Side-wall exit in ensemble backscattering from nanopillars

Statement

Ions backscattered from an ensemble of vertical-walled pillars measure the distribution of the pillar height T. Let Q(x) = P(T > x) be the probability that a pillar is taller than x, f = −dQ/dx the height density, σ² its variance and ⟨ ⟩ the average over pillars. The symbol ∫[a, b] denotes an integral from a to b, and ∫ without limits runs from 0 to ∞. If the ions enter and leave along the same vertical line, the normalised yield y at the apparent depth ξ, which is read from the energy loss, obeys

y(ξ) = Q(ξ),  −dy/dξ = f(ξ),  ∫ y dξ = ⟨T⟩,  ∫ ξy dξ = ⟨T²⟩/2.  (1)

Now drop the coincidence of the two paths. The beam stays vertical, the detector stands at an angle θ from the vertical, and the pillars are circular cylinders of diameter D. Some ions then leave through the side wall. Define the length

L = πD/(4 tan θ),

and let w be the share of the outgoing path in the energy loss for a flat film at that angle. To first order in 1/L the yield is

y(ξ) = (1 − ξ/L) Q(ξ) + (1/(wL)) ∫[ξ, ξ/(1 − w)] Q(x) dx.  (2)

The area under y remains ⟨T⟩. The apparent variance V = 2∫ ξy dξ − (∫ y dξ)², which equals σ² when (1) holds, is too small by an amount Δ = σ² − V. Its first-order value is

Δ₁ = w⟨T³⟩/(3L).  (3)

Premises

The pillars have flat tops, a common diameter and a common composition, and ⟨T⁵⟩ is finite. They stand in vacuum on a substrate whose signal is separate from theirs, and the beam covers them uniformly. Each detected ion scatters once, elastically and nonrelativistically, and otherwise moves on straight lines. An ion that has left a pillar meets no other pillar. Energy straggling, the detector's energy spread and its angular width are set to zero.

The cross-section and the stopping powers (energy loss per unit length), S₁ inward and S₂ outward, are taken as constant over the height of a pillar. Scattering events are therefore spread uniformly over the pillar volume. The true depth x of an event is measured from the top of its own pillar.

The counts per unit ξ are divided by those of a thick flat film of the same material, at the same angle and dose, and by the fraction of the area that the pillars cover. This removes the cross-section. A pillar contributes at depth x if T > x, so the normalised number of events between x and x + dx is Q(x) dx.

Where the assumption enters

An ion of mass m and energy E₀ that is deflected through 180° − θ by a nucleus of mass M > m keeps the fraction

K = [(√(M² − m² sin²θ) − m cos θ)/(M + m)]²

of its energy. If it scatters at depth x and then crosses a length ℓ of material, it arrives with the energy E = K(E₀ − S₁x) − S₂ℓ. In a flat film ℓ = x/cos θ, and the depth scale is defined to return x in that case:

ξ = (KE₀ − E)/(KS₁ + S₂/cos θ) = (1 − w)x + wℓ cos θ,

w = S₂/(S₂ + KS₁ cos θ).  (4)

The assumption enters at this step. For coincident vertical paths, θ = 0 and ℓ = x wherever the event lies within the pillar. Hence ξ = x and y = Q. The two integrals in (1) follow from

∫ xⁿ Q(x) dx = ⟨∫[0, T] xⁿ dx⟩ = ⟨Tⁿ⁺¹⟩/(n + 1)

with n = 0 and n = 1.

Yield with a tilted exit path

Let s be the horizontal distance from the event to the wall, measured towards the detector. The ion leaves through the top or the wall, whichever it reaches first, so ℓ = min(x/cos θ, s/sin θ). Put z = s/tan θ, the greatest depth from which an ion at that lateral position still leaves through the top. Then (4) becomes

ξ = (1 − w)x + w min(x, z).  (5)

To find the distribution of s, cut the circular section of the pillar into chords that point towards the detector. Each chord longer than s contains one element ds at the distance s from its exit end, and these chords fill a band of width √(D² − s²). Division by the area πD²/4 gives the density 4√(D² − s²)/(πD²). With Z = D/tan θ, the density of z is

p(z) = (1/L) √(1 − z²/Z²) for 0 ≤ z ≤ Z,  (6)

and zero beyond Z. Because the walls are vertical, z is independent of x.

Events with x < z keep ξ = x. Events with x > z appear at ξ > z and come from the depth x = (ξ − wz)/(1 − w), so that dx = dξ/(1 − w). The sum of the two groups is

y(ξ) = Q(ξ) {1 − ∫[0, ξ] p(z) dz} + (1/(1 − w)) ∫[0, ξ] p(z) Q((ξ − wz)/(1 − w)) dz.  (7)

At fixed z, p differs from 1/L by a term of order tan³θ. Setting p = 1/L and changing the variable of the last integral from z to x gives (2). Its derivative is the apparent height density,

−dy/dξ = (1 − ξ/L) f(ξ) + [(1 + w) Q(ξ) − Q(ξ/(1 − w))/(1 − w)]/(wL).  (8)

At ξ = 0, where Q = 1, the correction to f is −w/((1 − w)L). If its magnitude exceeds f(0), the yield starts by rising above 1 and the apparent density is negative there.

Moments and remainder

Equation (5) moves events along the depth axis without changing their number, so ∫ y dξ = ⟨T⟩ at any tilt. An event with x > z moves towards the surface by w(x − z). For a pillar of height T and a given z < T, these displacements add up to ∫[z, T] w(x − z) dx = w(T − z)²/2. The average of this over z and T is the decrease of ∫ ξy dξ, and V falls by twice as much:

Δ = w ⟨∫[0, T] p(z) (T − z)² dz⟩.  (9)

With p = 1/L the integral is T³/(3L), which proves (3).

For all z ≥ 0, equation (6) gives (1 − z²/Z²)/L ≤ p ≤ 1/L. Since ∫[0, T] z²(T − z)² dz = T⁵/30, the remainder is bounded by

0 ≤ (Δ₁ − Δ)/Δ₁ ≤ ⟨T⁵⟩/(10Z²⟨T³⟩).  (10)

Size for tungsten pillars with Gaussian heights

Take helium ions with m = 4.0026 amu and model tungsten pillars with the single nuclear mass M = 183.84 amu. The assumed parameters are a mean height μ = 100 nm, a standard deviation σ = 20 nm, a diameter D = 100 nm and a stopping ratio S₂/S₁ = 1.05. The numbers below belong to this model. The moments are taken over the whole Gaussian, whose weight at T < 0 is 2.9 × 10⁻⁷:

⟨T³⟩ = μ³ + 3μσ²,  ⟨T⁵⟩ = μ⁵ + 10μ³σ² + 15μσ⁴.

The relative error of the variance is then

Δ₁/σ² = (wμ/(3L)) (μ²/σ² + 3).  (11)

The expansion parameter μ/L is thus multiplied by a factor that grows as (μ/σ)² when the distribution narrows. In the table, Δ is the numerical value of (9), and V = σ² − Δ with σ² = 400 nm².

θ (°)    w    L (nm)    Δ₁ (nm²)    Δ (nm²)    V (nm²)    √V (nm)
1    0.534    4500    44.3    44.3    355.7    18.9
2    0.534    2249    88.7    88.6    311.4    17.6
5    0.535    898    222.4    222.3    177.7    13.3
10    0.538    445    450.6    449.7    -49.7    not real

At the largest of these angles, (10) limits the relative remainder to 0.40 %.

To first order an event at depth x leaves through the wall with probability x/L, so the fraction of all events that do so is ⟨T²⟩/(2L⟨T⟩). At θ = 5° this fraction is 5.8 %, and it makes √V smaller than σ by 33 %. The correction to the apparent density at ξ = 0 is −0.0013 nm⁻¹, which outweighs f(0).

The peak of the apparent density moves from μ to μ + δ. Set the derivative of (8) to zero and use df/dξ = −(ξ − μ)f/σ². To first order,

δ = −(σ²/L) [2 + 1/w − ρ/(w(1 − w)²)],  (12)

where ρ = f(μ/(1 − w))/f(μ). At θ = 5°, ρ = 7 × 10⁻⁸ and δ = −1.7 nm, a shift of 1.7 % of the mean height.

The peak moves only a little as the tilt grows, while the apparent density gains weight on the shallow flank and turns negative near the surface. The curves show the first-order result (8) at θ = 2°, 5° and 10° beside the true Gaussian f, with μ = 100 nm, σ = 20 nm and D = 100 nm held fixed. The negative part lies far from the mean and so weighs heavily in the variance, which is why V can fall below zero although the peak keeps roughly its width.

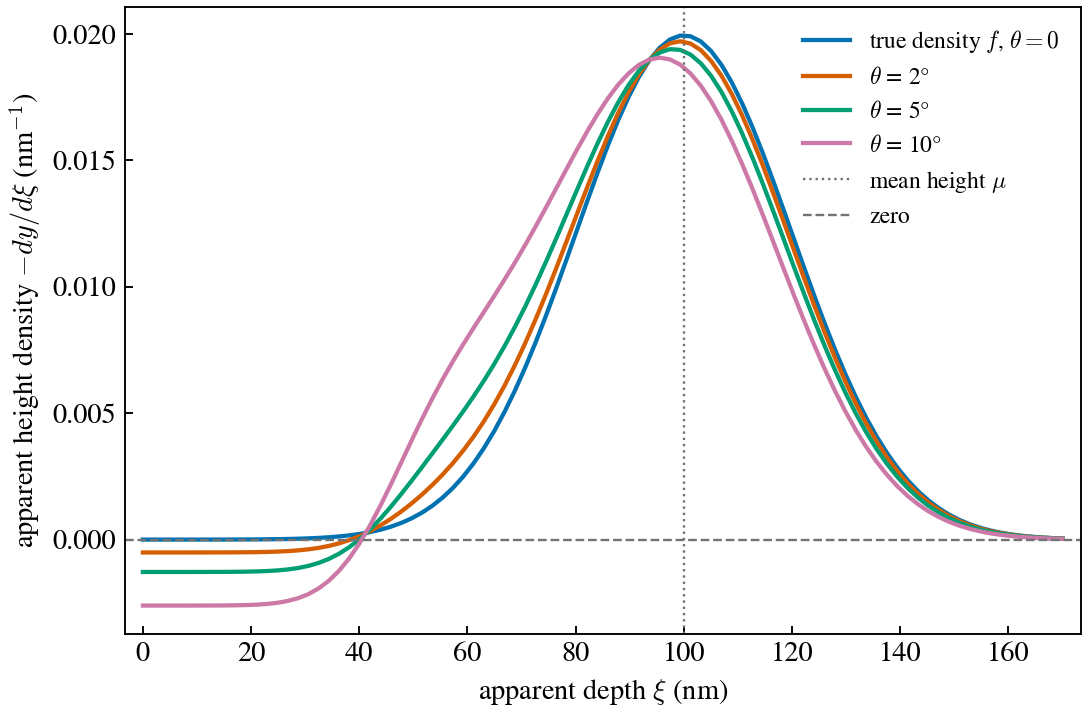

By (11), the standard deviation obtained from the two integrals in (1) stays within 5 % of σ for tilts up to 0.88°. The apparent variance passes through zero at θ = 8.9°, while the area under the yield still returns the mean height.